# Inferring the stability factor from the switching time at the critical current

At the critical current, the mean time that a perpendicular macrospin takes to leave its pole, measured in units of the decay time of a small tilt at zero current, grows as the square root of the thermal stability factor $\Delta$ when $\Delta$ is large. On this page we derive that law, recover the parameters of a model free layer from four readings, and carry the errors of the readings through to the result.

## Model and conventions

We model a Co/Pt free layer as a single unit vector $\mathbf m$, with its easy axis along the film normal $\hat{\mathbf z}$ and no applied field. Its energy is

$$E=\Delta\,k_BT\,(1-m_z^2),\qquad \Delta=\frac{\mu_0M_sH_kV}{2k_BT},$$

where $M_s$ is the saturation magnetisation, $V$ the volume, $T$ the temperature and $H_k$ the anisotropy field including demagnetisation. A current $I$ exerts a damping-like torque, polarised along the easy axis, whose efficiency is independent of angle. The temperature and the layer's parameters do not depend on the current. With $i=I/I_{c0}$, the Gilbert equation is

$$\dot{\mathbf m}=-\gamma\mu_0H_k\,m_z\,\mathbf m\times\hat{\mathbf z}+\alpha\,\mathbf m\times\dot{\mathbf m}+\alpha\gamma\mu_0H_k\,i\;\mathbf m\times(\mathbf m\times\hat{\mathbf z}).\tag{1}$$

Here $\gamma=g\mu_B/\hbar>0$, with an assumed $g$ = 2. Positive current pushes $\mathbf m$ away from the pole $m_z=1$. Thermal noise is added as an isotropic Gaussian white field.

The unknowns are $\alpha$, $H_k$, $I_{c0}$ and $\Delta$. The values we infer belong to this model.

## The readings

The readings are made for the exercise and rounded as data are. The first three describe noise-free motion at small tilt. The fourth includes the noise: each trial starts at the pole and ends on first reaching the equator.

| Reading | Current (mA) | Value |
|---|---|---|
| Precession frequency $f_0$ | 0 | 11.17 ± 0.02 GHz |
| Decay rate $\Gamma_0$ of the tilt angle | 0 | 3.51 ± 0.02 ns⁻¹ |
| Decay rate $\Gamma_1$ of the tilt angle | $I_1$ = 0.200 | 0.702 ± 0.005 ns⁻¹ |
| Mean switching time $\bar t$ | $I_2$ = 0.250 | 4.11 ± 0.03 ns |

The errors are independent standard uncertainties, and the currents are taken as error-free.

## Step 1: damping, anisotropy and critical current

In polar angles, Eq. (1) becomes

$$\frac{d\theta}{d\tau}=(i-\cos\theta)\sin\theta,\qquad \frac{d\varphi}{dt}=\frac{\gamma\mu_0H_k}{1+\alpha^2}\,(\cos\theta+\alpha^2i),\qquad \tau=\frac{\alpha\gamma\mu_0H_k}{1+\alpha^2}\,t.$$

A small tilt therefore decays as $e^{-(1-i)\tau}$, and the pole loses linear stability at $I=I_{c0}$. Comparing with the readings gives $\tau=\Gamma_0t$, $\Gamma_1=\Gamma_0(1-I_1/I_{c0})$ and $\Gamma_0=2\pi f_0\alpha$. Hence

$$\alpha=\frac{\Gamma_0}{2\pi f_0},\qquad \mu_0H_k=\frac{2\pi f_0(1+\alpha^2)}{\gamma},\qquad I_{c0}=\frac{I_1\Gamma_0}{\Gamma_0-\Gamma_1}.\tag{2}$$

The readings give $\alpha$ = 0.0500, $\mu_0H_k$ = 0.400 T and $I_{c0}$ = 0.250 mA. The switching trials at $I_2$ thus sit at the inferred critical current.

## Step 2: the mean time to leave the pole

Put $u=1-\cos\theta$ and $\varepsilon=i-1$. The noise-free drift is $du/d\tau=u(2-u)(u+\varepsilon)$. The noise adds isotropic diffusion on the sphere, so the probability density $\rho(u,\tau)$ obeys the Fokker–Planck equation

$$\partial_\tau\rho=-\partial_u\left\{u(2-u)\left[(u+\varepsilon)\rho-\frac{1}{2\Delta}\partial_u\rho\right]\right\}.$$

The coefficient $1/(2\Delta)$ is fixed by requiring zero flux for the Boltzmann density $\rho\propto e^{\Delta(1-u)^2}$ at zero current, where $\varepsilon=-1$.

The mean reduced time $W(u)$ from $u$ to the equator satisfies the backward equation

$$u(2-u)(u+\varepsilon)\,W'+\frac{1}{2\Delta}\left[u(2-u)W'\right]'=-1,$$

with $W(1)=0$ and $W'$ finite at $u=0$. Multiplying by $2\Delta\,e^{\Delta(u+\varepsilon)^2}$ and integrating from the pole gives

$$-W'(u)=\frac{2\Delta}{u(2-u)}\int_0^u e^{\Delta[(v+\varepsilon)^2-(u+\varepsilon)^2]}\,dv.$$

We integrate once more and substitute $v=wu$ and $x=\sqrt\Delta\,u$. The mean time from the pole, $\bar\tau=W(0)$, is then

$$\bar\tau(\Delta,\varepsilon)=\sqrt\Delta\int_0^{\sqrt\Delta}\frac{dx}{1-x/(2\sqrt\Delta)}\int_0^1 e^{-x^2(1-w^2)-2\varepsilon\sqrt\Delta\,x(1-w)}\,dw.\tag{3}$$

## Step 3: the square-root law

Set $\varepsilon=0$ and let $\Delta\to\infty$. The factor $1/[1-x/(2\sqrt\Delta)]$ lies between 1 and 2 and tends to 1 at fixed $x$, so dominated convergence applies. Doing the Gaussian integral over $x$ first,

$$\frac{\bar\tau}{\sqrt\Delta}\to\int_0^1dw\int_0^\infty e^{-x^2(1-w^2)}\,dx=\frac{\sqrt\pi}{2}\int_0^1\frac{dw}{\sqrt{1-w^2}}=\frac{\pi^{3/2}}{4}.$$

At $I=I_{c0}$, to leading order in large $\Delta$,

$$\boxed{\;\bar\tau=\Gamma_0\bar t\simeq C\sqrt\Delta,\qquad C=\frac{\pi^{3/2}}{4}\;}\tag{4}$$

with $C$ = 1.392. Moving the finish line to any fixed $u$ between 0 and 2 changes the upper limit in Eq. (3) by a constant factor and leaves this limit unchanged. The leading term is therefore an incubation time spent near the pole.

The same argument gives the slope with respect to current at $\varepsilon=0$:

$$\frac{1}{\Delta}\frac{\partial\bar\tau}{\partial\varepsilon}\to-\int_0^1dw\int_0^\infty2x(1-w)\,e^{-x^2(1-w^2)}\,dx=-\int_0^1\frac{dw}{1+w}=-\ln2.\tag{5}$$

## Step 4: solving for the stability factor

The readings give $\Gamma_0\bar t$ = 14.43. Inverting Eq. (4) yields the first estimate $\Delta_0=(\Gamma_0\bar t/C)^2$ = 107.4.

To remove the error of the large-$\Delta$ limit we solve Eq. (3) at $\varepsilon=0$, where its inner integral is the confluent hypergeometric function ${}_1F_1(1;3/2;-x^2)$. Starting from $\Delta_0$, we iterate

$$\Delta_{n+1}=\Delta_n\left[\frac{\Gamma_0\bar t}{\bar\tau(\Delta_n,0)}\right]^2.$$

The iterates are 100.29, 100.17 and 100.17, and we adopt the last. At this $\Delta$, Eq. (3) exceeds Eq. (4) by 3.5%. The inversion squares that ratio, so $\Delta_0$ is too high by 7.2%.

The full mean time of Eq. (3) runs slightly above the square-root law throughout the plot of $\bar\tau$ against $\Delta$ at the critical current, $\varepsilon=0$. Because both curves rise slowly, this small gap shifts the inferred value appreciably: the full result reaches the reading $\Gamma_0\bar t$ = 14.43 at $\Delta$ = 100.2, while the square-root law reaches it only at $\Delta_0$ = 107.4.

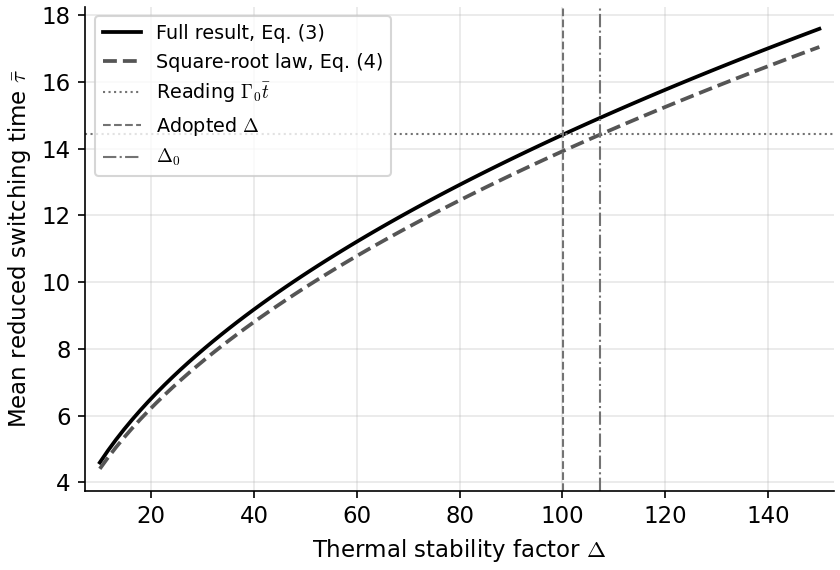

## Step 5: how the errors carry through

We work to first order in the errors. Define two sensitivities at $\varepsilon=0$, whose leading forms follow from Eqs. (4) and (5):

$$p=\frac{\partial\ln\bar\tau}{\partial\ln\Delta}\simeq\frac12,\qquad \kappa=-\frac{\partial\ln\bar\tau}{\partial\varepsilon}\simeq\frac{\ln2}{C}\sqrt\Delta.$$

At the inferred $\Delta$ the leading form gives $\kappa$ = 4.98. Differentiating Eq. (3) gives $p$ = 0.492 and $\kappa$ = 5.12.

Varying the condition $\bar\tau(\Delta,\varepsilon)=\Gamma_0\bar t$ gives

$$p\,\delta\ln\Delta=\delta\ln\bar t+\delta\ln\Gamma_0+\kappa\,\delta\varepsilon.$$

The last term is present because $I_{c0}$ is itself inferred. Its weight $\kappa/p$ grows as $\sqrt\Delta$; here an error of 1% in $I_2/I_{c0}$ shifts $\Delta$ by 10%.

By Eq. (2), $\varepsilon=(I_2/I_1)(1-\Gamma_1/\Gamma_0)-1$, so a calibration factor common to both currents cancels from $\Delta$. At $\varepsilon=0$,

$$\delta\varepsilon=-\delta\ln I_{c0}=r\,(\delta\ln\Gamma_0-\delta\ln\Gamma_1),\qquad r=\frac{\Gamma_1}{\Gamma_0-\Gamma_1},$$

with $r$ = 0.250. Combining the two variations,

$$\delta\ln\Delta=\frac1p\,\delta\ln\bar t+\frac{1+\kappa r}{p}\,\delta\ln\Gamma_0-\frac{\kappa r}{p}\,\delta\ln\Gamma_1.\tag{6}$$

The rate $\Gamma_0$ enters twice, through the time unit and through the critical current, and the two effects have the same sign.

| Reading | Relative error (%) | Coefficient, leading order | Coefficient, Eq. (3) | Contribution (%) |
|---|---|---|---|---|
| $\bar t$ | 0.73 | 2 | 2.03 | 1.5 |
| $\Gamma_0$ | 0.57 | 4.49 | 4.64 | 2.6 |
| $\Gamma_1$ | 0.71 | −2.49 | −2.60 | 1.9 |

Each contribution is the relative error times the magnitude of the coefficient from Eq. (3). Their sum in quadrature is a relative uncertainty in $\Delta$ of 3.6%. Each decay rate contributes more than the switching time does. The bias of $\Delta_0$ exceeds this uncertainty, so data of this precision call for the refinement in Step 4.

For the remaining parameters, Eq. (2) gives

$$\delta\ln\alpha=\delta\ln\Gamma_0-\delta\ln f_0,\qquad \delta\ln H_k=(1-b)\,\delta\ln f_0+b\,\delta\ln\Gamma_0,\qquad b=\frac{2\alpha^2}{1+\alpha^2}.$$

Since $\alpha$ and $\Delta$ share the reading $\Gamma_0$, their errors are correlated. With $\sigma_0$ the relative error of $\Gamma_0$, the covariance of their logarithms is $(1+\kappa r)\sigma_0^2/p$, which makes the correlation coefficient 0.71.

## Result

The last column lists the assumed model values from which the readings were made before rounding.

| Parameter | Inferred | Assumed |
|---|---|---|
| $\Delta$ | 100.2 ± 3.6 | 100 |
| $\alpha$ | 0.0500 ± 0.0003 | 0.05 |
| $\mu_0H_k$ (T) | 0.4000 ± 0.0007 | 0.4 |
| $I_{c0}$ (mA) | 0.2500 ± 0.0006 | 0.25 |

Each inferred value lies within one standard uncertainty of the assumed one.